\section*{Stored charge and energy of an abrupt-junction output capacitance}

\textbf{Question.} A power MOSFET is off, with its gate held at source potential. Its output capacitance is that of a one-sided abrupt junction. Express the output charge $Q_{\mathrm{oss}}$ and the output energy $E_{\mathrm{oss}}$ at drain-source voltage $V$ through the differential capacitance $C(V)$ at that same voltage, for $V$ much larger than the built-in voltage. Find the charge-equivalent and energy-equivalent linear capacitances, and the energy dissipated when the capacitance is switched. Apply the results to a 1200 V 4H-SiC MOSFET model on an 800 V bus.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The n-type drift region has uniform donor concentration $N$, fully ionised, and constant permittivity $\varepsilon$. It meets a p region at the plane $x=0$ and fills $0<x<d$. The junction area is $A$, and the field has a component along $x$ alone.
\item The p region is doped so heavily that its depletion width and its share of the voltage are set to zero. Its acceptor charge is then a sheet at $x=0$.
\item In the depletion approximation the charge density is $qN$ for $0<x<W$, where $q>0$ is the elementary charge. For $x>W$ the drift region is neutral and free of field. The depletion edge stays inside the drift region, $W<d$.
\item The voltage $V\ge 0$ is that of the drain relative to the source, and it reverse-biases the junction. The built-in voltage is $V_{\mathrm{bi}}>0$, so the potential difference across the depletion layer is $V+V_{\mathrm{bi}}$.
\item The charge follows the instantaneous voltage, and the depletion charge of this junction is the whole charge exchanged at the drain terminal. Leakage is set to zero.
\end{enumerate}

The quantity $Q_{\mathrm{oss}}(V)$ is the charge that enters the drain while the voltage rises from $0$ to $V$. The quantity $E_{\mathrm{oss}}(V)$ is the electrical work delivered to the terminals in the same process:
\begin{equation}
Q_{\mathrm{oss}}(V)=\int_0^V C(u)\,du,\qquad
E_{\mathrm{oss}}(V)=\int_0^V u\,C(u)\,du .
\label{eq:def}
\end{equation}
The second integral follows from the first, because a charge $dQ=C(u)\,du$ delivered at voltage $u$ requires the work $u\,dQ$.

\subsection*{(a) The differential capacitance}

Gauss's law in the depletion layer reads $d\mathcal{E}/dx=qN/\varepsilon$. The field vanishes at $x=W$, so integration from $x$ to $W$ gives
\begin{equation}
\mathcal{E}(x)=-\frac{qN}{\varepsilon}(W-x),\qquad 0<x<W .
\label{eq:field}
\end{equation}
The negative sign means that the field points from the donors towards the acceptor sheet. The potential difference between $x=W$ and $x=0$ is minus the integral of the field:
\begin{equation}
V+V_{\mathrm{bi}}=\int_0^W\frac{qN}{\varepsilon}(W-x)\,dx=\frac{qNW^2}{2\varepsilon}.
\label{eq:volt}
\end{equation}
Solving for the width, and multiplying by $qNA$ to obtain the donor charge $Q_{\mathrm d}$, gives
\begin{equation}
W=\sqrt{\frac{2\varepsilon(V+V_{\mathrm{bi}})}{qN}},\qquad
Q_{\mathrm d}=qNAW=A\sqrt{2\varepsilon qN(V+V_{\mathrm{bi}})} .
\end{equation}
When $V$ rises, $W$ grows and electrons leave through the drain. An equal positive charge therefore enters the drain, so $dQ=dQ_{\mathrm d}$ and
\begin{equation}
C(V)=\frac{dQ_{\mathrm d}}{dV}=\frac{K}{\sqrt{V+V_{\mathrm{bi}}}}=\frac{\varepsilon A}{W},
\qquad K=A\sqrt{\frac{\varepsilon qN}{2}} .
\label{eq:C}
\end{equation}
For $V_{\mathrm{bi}}/V\to0$ this becomes $C(V)=K\,V^{-1/2}$.

\subsection*{(b) The stored charge}

The built-in voltage is kept at first, so that the limit can be taken at the end. Put $t=u+V_{\mathrm{bi}}$ in the first integral of (\ref{eq:def}):
\begin{equation}
Q_{\mathrm{oss}}=K\int_{V_{\mathrm{bi}}}^{V+V_{\mathrm{bi}}}t^{-1/2}\,dt
=K\left(2\sqrt{V+V_{\mathrm{bi}}}-2\sqrt{V_{\mathrm{bi}}}\right).
\end{equation}
Now eliminate $K=C(V)\sqrt{V+V_{\mathrm{bi}}}$ and write $r=V_{\mathrm{bi}}/V$:
\begin{equation}
Q_{\mathrm{oss}}=2\cdot C(V)\,V\,g_Q(r),\qquad
g_Q(r)=1+r-\sqrt{r(1+r)} .
\label{eq:Qfull}
\end{equation}
Since $g_Q(r)\to1$ as $r\to0$,
\begin{equation}
\boxed{Q_{\mathrm{oss}}=2\cdot C(V)\,V}
\label{eq:Q}
\end{equation}
The charge exceeds the product $C(V)V$, because the capacitance at every lower voltage exceeds $C(V)$; the factor two comes from the $V^{-1/2}$ law.

\subsection*{(c) The stored energy}

The same substitution in the second integral of (\ref{eq:def}) gives
\begin{align}
E_{\mathrm{oss}}&=K\int_{V_{\mathrm{bi}}}^{V+V_{\mathrm{bi}}}\left(t^{1/2}-V_{\mathrm{bi}}\,t^{-1/2}\right)dt\\
&=K\left[\tfrac23(V+V_{\mathrm{bi}})^{3/2}-2V_{\mathrm{bi}}(V+V_{\mathrm{bi}})^{1/2}+\tfrac43V_{\mathrm{bi}}^{3/2}\right].
\end{align}
The last term collects the lower limit, $-\tfrac23V_{\mathrm{bi}}^{3/2}+2V_{\mathrm{bi}}^{3/2}$. Eliminating $K$ as before,
\begin{equation}
E_{\mathrm{oss}}=\tfrac23\,C(V)\,V^2\,g_E(r),\qquad
g_E(r)=(1+r)(1-2r)+2r^{3/2}\sqrt{1+r} .
\label{eq:Efull}
\end{equation}
Since $g_E(r)\to1$ as $r\to0$, equation (\ref{eq:Q}) yields
\begin{equation}
\boxed{E_{\mathrm{oss}}=\tfrac23\,C(V)\,V^2=\tfrac13\,Q_{\mathrm{oss}}V}
\label{eq:E}
\end{equation}

\textbf{Check by the field energy.} Integrating the energy density $\varepsilon\mathcal{E}^2/2$ of the field (\ref{eq:field}) over the depletion layer gives
\begin{equation}
U=A\int_0^W\frac{\varepsilon}{2}\left[\frac{qN}{\varepsilon}(W-x)\right]^2dx
=\frac{q^2N^2AW^3}{6\varepsilon}
=\frac13\,(qNAW)\,\frac{qNW^2}{2\varepsilon}.
\end{equation}
By (\ref{eq:volt}) the last factor is $V+V_{\mathrm{bi}}$, so $U=Q_{\mathrm d}(V+V_{\mathrm{bi}})/3$. In the limit $r\to0$ the charge $Q_{\mathrm d}$ becomes $Q_{\mathrm{oss}}$ and the potential difference becomes $V$. The field energy is then $Q_{\mathrm{oss}}V/3$, in agreement with (\ref{eq:E}).

\subsection*{(d) Equivalent linear capacitances}

The charge-equivalent capacitance $C_Q$ is the constant capacitance that takes up the same charge at the same voltage, $C_QV=Q_{\mathrm{oss}}$. The energy-equivalent capacitance $C_E$ is the constant capacitance that stores the same energy at the same voltage, $\tfrac12C_EV^2=E_{\mathrm{oss}}$. Hence
\begin{equation}
\boxed{C_Q=\frac{Q_{\mathrm{oss}}}{V}=2\cdot C(V),\qquad
C_E=\frac{2E_{\mathrm{oss}}}{V^2}=\tfrac43\,C(V)}
\end{equation}
Their ratio is $C_Q/C_E=3/2$. The two differ because the energy integral weights each charge increment by its voltage, which reduces the contribution of the large capacitance at low voltage. Inserting $C(V)$ into the linear formula $\tfrac12CV^2$ would give $3/4$ of the stored energy.

\subsection*{(e) Energy dissipated in switching}

Let the capacitance be charged from $0$ to $V$ by an ideal source of fixed voltage $V$ through a resistive path, with no current left at the end. When the junction voltage is $u$, the path drops $V-u$. The dissipated energy is
\begin{equation}
E_{\mathrm{ch}}=\int_0^V(V-u)\,C(u)\,du=Q_{\mathrm{oss}}V-E_{\mathrm{oss}}=\tfrac23\,Q_{\mathrm{oss}}V .
\label{eq:charge}
\end{equation}
The source delivers $Q_{\mathrm{oss}}V$, of which one third is stored and two thirds become heat.

Next, connect two equal transistors in series across an ideal bus of voltage $V$. The load current is zero, the loop is resistive, and the work of the gate drive is not counted. Both channels are off at first; the upper transistor carries $0$ and the lower one $V$. Now the lower channel turns on. The lower capacitance discharges and loses $E_{\mathrm{oss}}$ as heat, while the upper one charges and causes the heat (\ref{eq:charge}). The sum is
\begin{equation}
E_{\mathrm{sw}}=E_{\mathrm{oss}}+\left(Q_{\mathrm{oss}}V-E_{\mathrm{oss}}\right)=Q_{\mathrm{oss}}V=2\cdot C(V)\,V^2 .
\label{eq:sw}
\end{equation}
The energy balance confirms this. The total stored energy is the same before and after the event, so all the energy $Q_{\mathrm{oss}}V$ supplied by the bus is dissipated.

\subsection*{(f) Effect of a finite built-in voltage}

The factors $g_Q$ and $g_E$ give the corrections at a fixed value of $C(V)$. Expansion for small $r$ yields
\begin{equation}
g_Q=1-\sqrt r+\dots,\qquad g_E=1-r+\dots
\end{equation}
The leading correction to the charge is thus of order $\sqrt r$, and that to the energy is of order $r$.

Both factors decrease for all $r>0$. For the charge,
\begin{equation}
g_Q'(r)=1-\frac{1+2r}{2\sqrt{r(1+r)}}<0,
\end{equation}
because $(1+2r)^2-4r(1+r)=1>0$. For the energy,
\begin{equation}
g_E'(r)=-(1+4r)+\frac{\sqrt r\,(3+4r)}{\sqrt{1+r}}<0,
\end{equation}
because $(1+4r)^2(1+r)-r(3+4r)^2=1>0$. An upper bound on $V_{\mathrm{bi}}$ therefore gives a lower bound on each factor.

Such a bound follows from the band gap $E_{\mathrm g}$ if the gap is the same on both sides and the Fermi level lies inside it in both neutral regions. At equilibrium the band bending $qV_{\mathrm{bi}}$ is the distance from the Fermi level to the conduction band edge on the p side, minus that distance on the n side. The first distance is smaller than $E_{\mathrm g}$ and the second is positive, so
\begin{equation}
V_{\mathrm{bi}}<\frac{E_{\mathrm g}}{q},\qquad r<r_{\max}=\frac{E_{\mathrm g}}{qV}.
\label{eq:bound}
\end{equation}

\subsection*{(g) Numerical illustration}

The bus voltage is $V=$ 800 V. The model transistor has an assumed output capacitance $C(V)=$ 200 pF at this voltage, an assumed junction area of 0.2 square centimetres, an assumed relative permittivity of 10 and an assumed drift-region thickness of 12 $\mu$m. The charges and energies below belong to this model.

\textbf{Depletion width.} Equation (\ref{eq:C}) gives $W=\varepsilon A/C(V)=$ 8.85 $\mu$m. This is smaller than the drift-region thickness, and $W$ is smaller still at lower voltages. The premise $W<d$ thus holds over the whole voltage swing.

\textbf{Charge and energy.} Equations (\ref{eq:Q}) and (\ref{eq:E}) give
\begin{align}
Q_{\mathrm{oss}}&=\text{320 nC},\\
E_{\mathrm{oss}}&=\text{85.3 $\mu$J}.
\end{align}

\textbf{Equivalent capacitances.} Part (d) gives $C_Q=$ 400 pF and $C_E=$ 267 pF.

\textbf{Switching loss.} For two such transistors under the premises of part (e), equation (\ref{eq:sw}) gives $E_{\mathrm{sw}}=$ 256 $\mu$J for each turn-on event.

\textbf{Built-in voltage.} The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016). With (\ref{eq:bound}) this gives $r_{\max}=$ 0.00407, and the factors at this bound are $g_Q=$ 0.9401 and $g_E=$ 0.9964. For the assumed $C(V)$ and any built-in voltage allowed by (\ref{eq:bound}), the charge therefore lies between 300.8 nC and 320.0 nC. The energy lies between 85.03 $\mu$J and 85.33 $\mu$J. At the bound, the relative correction to the energy is less than one tenth of that to the charge.

The full charge and energy are compared with their limits for $r\to0$ through the factors $g_Q$ and $g_E$, plotted against $r$ at a fixed value of $C(V)$. The charge factor drops steeply near $r=0$, while the energy factor stays much closer to 1. The vertical line marks the bound $r_{\max}=$ 0.00407 for the model transistor at $V=$ 800 V, and the allowed values of $r$ lie to its left.

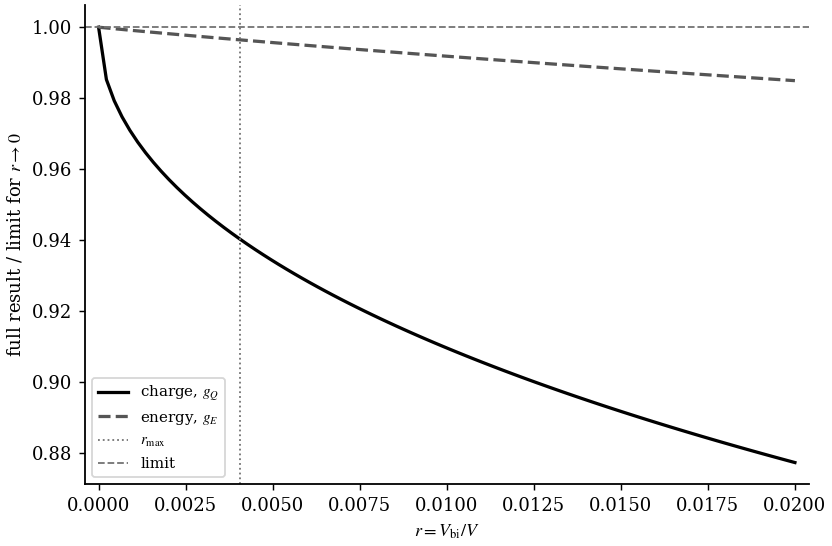

